**Monochromatic efficiency of a laser power converter: comments in the margin**

**The annotated lines**

A laser power converter is treated as an ideal diode under light of a single photon energy hν.

(A) J = Jsc − J0 [exp(qV/kT) − 1]

(B) Jsc = q EQE Pin/(hν)

(C) qVmp/kT = W − 1, with W = LambertW(e(1 + Jsc/J0))

(D) η = EQE (kT/hν) (1 + J0/Jsc) (W − 1)²/W

(E) For Jsc ≫ J0, η ≈ EQE (kT/hν) (W − 1)²/W, which rises logarithmically with intensity.

(F) At fixed incident power and fixed EQE, η rises as hν falls towards the band gap Eg.

**Beside (A): what "ideal diode" assumes**

J is the terminal current per unit cell area, counted positive when the cell delivers power at forward voltage V > 0. The elementary charge q is positive, k is the Boltzmann constant, and T is the uniform temperature of the cell.

Four premises stand behind the line. The photocurrent does not depend on voltage. The dark current adds to it with opposite sign. The saturation current density J0 > 0 depends neither on voltage nor on light. Series resistance and shunt conductance are zero.

At V = 0 the bracket vanishes, so the photocurrent equals the short-circuit current Jsc.

Two pure numbers shorten the algebra: v = qV/kT and r = Jsc/J0 > 0. Line (A) then reads

J = J0 (1 + r − eᵛ).

Setting J = 0 gives the open-circuit point voc = ln(1 + r).

**Beside (B): from watts to amperes**

Let Φ be the number of photons that arrive per unit area and time. Each carries the energy hν, so the incident power density is Pin = Φ hν.

EQE denotes the number of electrons collected at short circuit per incident photon. Reflected photons therefore count as lost in EQE. The collected current is Jsc = q EQE Φ, and inserting Φ = Pin/(hν) gives (B).

At fixed hν and EQE, Jsc is proportional to Pin. If J0 is also fixed, r is proportional to Pin, so "intensity" and "r" may be exchanged in every logarithmic derivative.

**Beside (C): why there is one maximum**

The delivered power density is

P = JV = (kT/q) J0 p(v), with p(v) = v(1 + r − eᵛ).

For v < 0 the bracket is positive and p is negative. For v > voc the bracket is negative and p is again negative. Between 0 and voc both factors are positive, so the maximum lies there.

The first two derivatives are

p′(v) = 1 + r − (1 + v)eᵛ,

p″(v) = −(2 + v)eᵛ.

The second is negative for all v ≥ 0, so p is strictly concave between its two zeros and has a single stationary point there. That point, vm = qVmp/kT, is the maximum over all voltages, and it obeys

(1 + vm) exp(vm) = 1 + r.

**Beside (C): where the factor e comes from**

The Lambert function returns the number w that solves w eʷ = z. The condition above has 1 + vm in front but vm in the exponent. Multiplying both sides by e makes the two agree:

(1 + vm) exp(1 + vm) = e(1 + r).

Hence 1 + vm = LambertW(e(1 + r)) = W, which is (C).

The branch needs a word. For w ≤ 0 the product w eʷ is not positive, whereas e(1 + r) is. For w > 0 the product rises strictly from 0 without bound. One real solution therefore exists, and it belongs to the principal branch. Since e(1 + r) > e and w eʷ = e at w = 1, the solution has W > 1, so Vmp > 0.

**Beside (C): the same line without the Lambert function**

Taking the logarithm of W e^W = e(1 + r) gives

W + ln W = L, with L = 1 + ln(1 + r) = 1 + voc.

Replacing W by 1 + vm turns this into vm = voc − ln W, or

Vmp = Voc − (kT/q) ln W.

The maximum power point thus lies below open circuit by (kT/q) ln W.

The relation also encloses W for a hand calculation. Because ln W > 0, W < L. Inserting the larger number L into the logarithm of W = L − ln W gives a lower bound, and inserting that lower bound gives an upper bound:

L − ln L < W < L − ln(L − ln L).

The inner bracket is positive because L > 1 and L − ln L ≥ 1.

**Beside (D): the current at maximum power**

The stationarity condition supplies the exponential without further work: exp(vm) = (1 + r)/W. Line (A) becomes

Jmp = J0 (1 + r)(1 − 1/W) = (Jsc + J0)(W − 1)/W.

Multiplying by Vmp = (kT/q)(W − 1) gives

Pmp = (kT/q)(Jsc + J0)(W − 1)²/W.

One factor W − 1 is the voltage; the other, with the denominator W, is the current.

Line (B) also says Pin = Jsc hν/(q EQE). The quotient η = Pmp/Pin is then (D), and q cancels. No assumption on the size of r has entered.

**Beside (E): what Jsc ≫ J0 removes**

The short form omits the factor 1 + J0/Jsc = (1 + r)/r. Its ratio to (D) is r/(1 + r), so it lies below (D) by the fraction 1/(1 + r). This fraction tends to zero as r grows.

The opposite limit shows what the factor does. Put W = 1 + δ with small δ. To first order (1 + δ)e^δ = 1 + 2δ, so δ = r/2. The full line (D) then gives

η → EQE (kT/hν) r/4 for r → 0,

which is linear in intensity. The short form would give r²/4 in place of r/4.

**Beside (E): in what sense the rise is logarithmic**

Write f = (W − 1)²/W = W − 2 + 1/W. Differentiating W + ln W = L gives

dW/dL = W/(1 + W).

With df/dW = 1 − 1/W² = (W − 1)(W + 1)/W², the chain rule yields

df/dL = (W − 1)/W.

Now include the factor omitted in the short form. Let g = (1 + 1/r) f, so that η = EQE (kT/hν) g. Since dL = dr/(1 + r),

dg/d ln r = (1 + r) df/dr − f/r = [(W − 1)/W] [1 − (W − 1)/r].

The last bracket is positive: r = W e^(W−1) − 1, and e^(W−1) > 1, so r > W − 1. Both brackets are also below 1. Therefore

0 < dg/d ln r < 1,

and η rises with intensity for every r > 0, provided T, EQE, hν and J0 stay fixed.

As r → ∞, W grows without bound and (W − 1)/r tends to zero, so the slope tends to 1. This is the meaning of "logarithmically": the gain per decade of intensity tends to EQE (kT/hν) ln 10 from below.

The offset follows from the same relation. Since L/W = 1 + (ln W)/W tends to 1, ln W may be replaced by ln L with an error that vanishes in the limit, and

f = L − ln L − 2 + (terms that tend to zero).

**Beside (E): can the logarithm carry η past 1?**

Divide Pmp = Jmp Vmp by Pin = Jsc hν/(q EQE):

η = EQE × (qVmp/hν) × (Jmp/Jsc).

The last factor is below 1, because vm > 0 makes the dark current positive. As long as qVmp < hν, the middle factor is below 1 too, and η < EQE.

The ideal-diode law used here rests on Boltzmann occupation, which requires Eg − qVmp ≫ kT. With hν > Eg this gives qVmp < hν. The unlimited growth of the logarithm thus leaves the premises before η reaches EQE.

**Beside (F): what is held fixed**

Take one cell, so that J0 and T are fixed. Let its EQE be a step: zero for hν < Eg and constant for hν > Eg. Hold Pin fixed.

The photon energy then acts on Pmp through Jsc alone. Since ∂P/∂V = 0 at the maximum, the shift of Vmp does not contribute to first order, and

dPmp/dJsc = Vmp.

Line (B) gives d ln Jsc/d ln hν = −1. Hence

d ln η/d ln hν = −Jsc Vmp/Pmp = −Jsc/Jmp.

Because Jmp < Jsc, this is below −1. At fixed power η falls faster than 1/hν: a larger photon energy means fewer electrons, and fewer electrons mean a lower voltage. The highest efficiency is approached as hν falls to Eg from above; below Eg the step sets η to zero.

At fixed photon flux the outcome differs. Jsc and Pmp then stay constant while Pin grows as hν, so η falls as 1/hν.

**Beside J0: the gap enters here**

Lines (A) to (F) leave J0 open. A radiative model supplies it. Consider a film whose front faces vacuum and whose rear mirror lets no light out.

In equilibrium at temperature T, photons of energy E ≫ kT have the occupation exp(−E/kT). The density of photon modes per unit volume and energy is 8πE²/(h³c³). An isotropic gas of photons sends c/4 times its density through a surface. The photon flux per unit energy is therefore

φ(E) = [2πE²/(h³c²)] exp(−E/kT).

Rau's reciprocity theorem holds for carrier transport that is linear in the excess minority carriers and for Boltzmann occupation. If EQE is the same for all directions and polarisations, it gives the net emission at voltage V as EQE(E) φ(E) [exp(qV/kT) − 1] per unit energy.

Let Y be the fraction of the dark recombination current that leaves through the front as photons, taken as independent of voltage. The total dark current is the emitted one divided by Y. With the step EQE,

J0 = (q EQE/Y) ∫ φ(E) dE, from Eg to ∞.

Substitute E = kT x and a = Eg/kT. Integrating by parts twice gives

∫ x² e^(−x) dx = (a² + 2a + 2) e^(−a), from a to ∞,

and so

J0 = (2πq EQE/Y) [(kT)³/(h³c²)] (a² + 2a + 2) e^(−a).

**Beside (F), again: choosing the gap for a given laser**

Now hold hν, Pin, EQE, T and Y fixed and vary Eg below hν. Raising Eg shortens the range of a positive integral, so J0 falls. At the maximum power point

∂Pmp/∂J0 = −Vmp [exp(vm) − 1] < 0,

again because ∂P/∂V = 0 there. A smaller J0 thus means more power. Among gaps below hν, the one nearest to hν gives the highest efficiency. The two readings of (F), one cell with many lasers and one laser with many cells, lead to the same match.

**Numerical illustration: a thin-film GaAs converter**

The light has a vacuum wavelength of 850 nm and a power density of 10 W/cm². The cell is held at 300 K. The band gap is 1.42 eV (compiled value, Wing 2021). Two parameters are assumed: EQE = 0.9 above the gap, and a luminescence yield Y = 0.2. The results belong to this model film.

The photon energy is hν = 1.459 eV, which exceeds the gap by 38.6 meV. The thermal energy is kT = 25.85 meV.

Line (B) gives Jsc = 6.17 A/cm². The radiative model gives J0 = 5.38 × 10⁻²¹ A/cm². Their ratio is r = 1.15 × 10²¹, so the short form (E) differs from (D) by the fraction 8.7 × 10⁻²².

With L = 1 + ln(1 + r) = 49.491, the enclosure reads 45.590 < W < 45.672. The Lambert function gives W = 45.670.

The operating point follows:

Voc = 1.254 V

Vmp = 1.155 V

Jmp = 6.04 A/cm²

Pmp = 6.97 W/cm²

The efficiency is η = 69.7 %. It is the product of EQE = 0.9, the voltage factor qVmp/hν = 0.792 and the current factor Jmp/Jsc = 0.978.

The Boltzmann premise can be checked at this point: exp[(qVmp − Eg)/kT] = 3.5 × 10⁻⁵, which is below one part in ten thousand.

With ten times the power and unchanged T, EQE and J0, line (D) gives 73.3 %. The gain of 3.59 percentage points lies below the limiting value EQE (kT/hν) ln 10, which is 3.67 percentage points.

Every curve is highest at its left end, where the photon energy meets the gap, and at a given photon energy each tenfold increase in power lifts η by nearly the same amount. The curves show line (D) against hν for the model film at incident power densities of 1, 10 and 100 W/cm², with T = 300 K, Eg = 1.42 eV, EQE = 0.9 and Y = 0.2 held fixed.

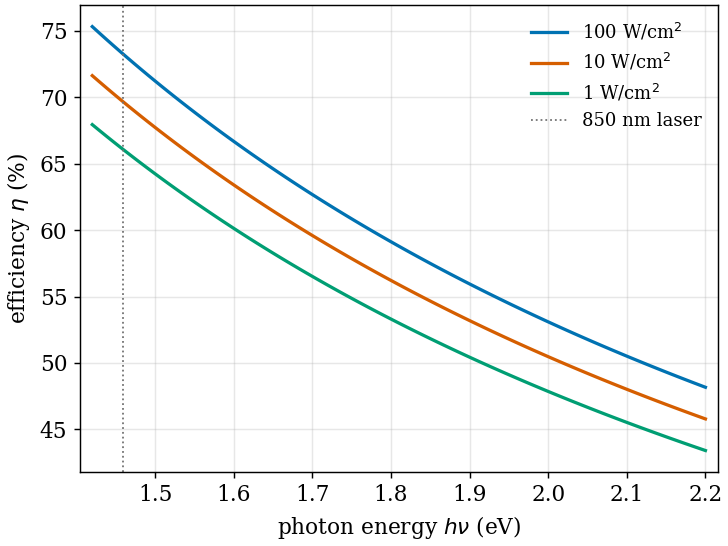

At the original power, letting hν fall to the gap with the same EQE raises the efficiency of the model film from 69.7 % to 71.6 %.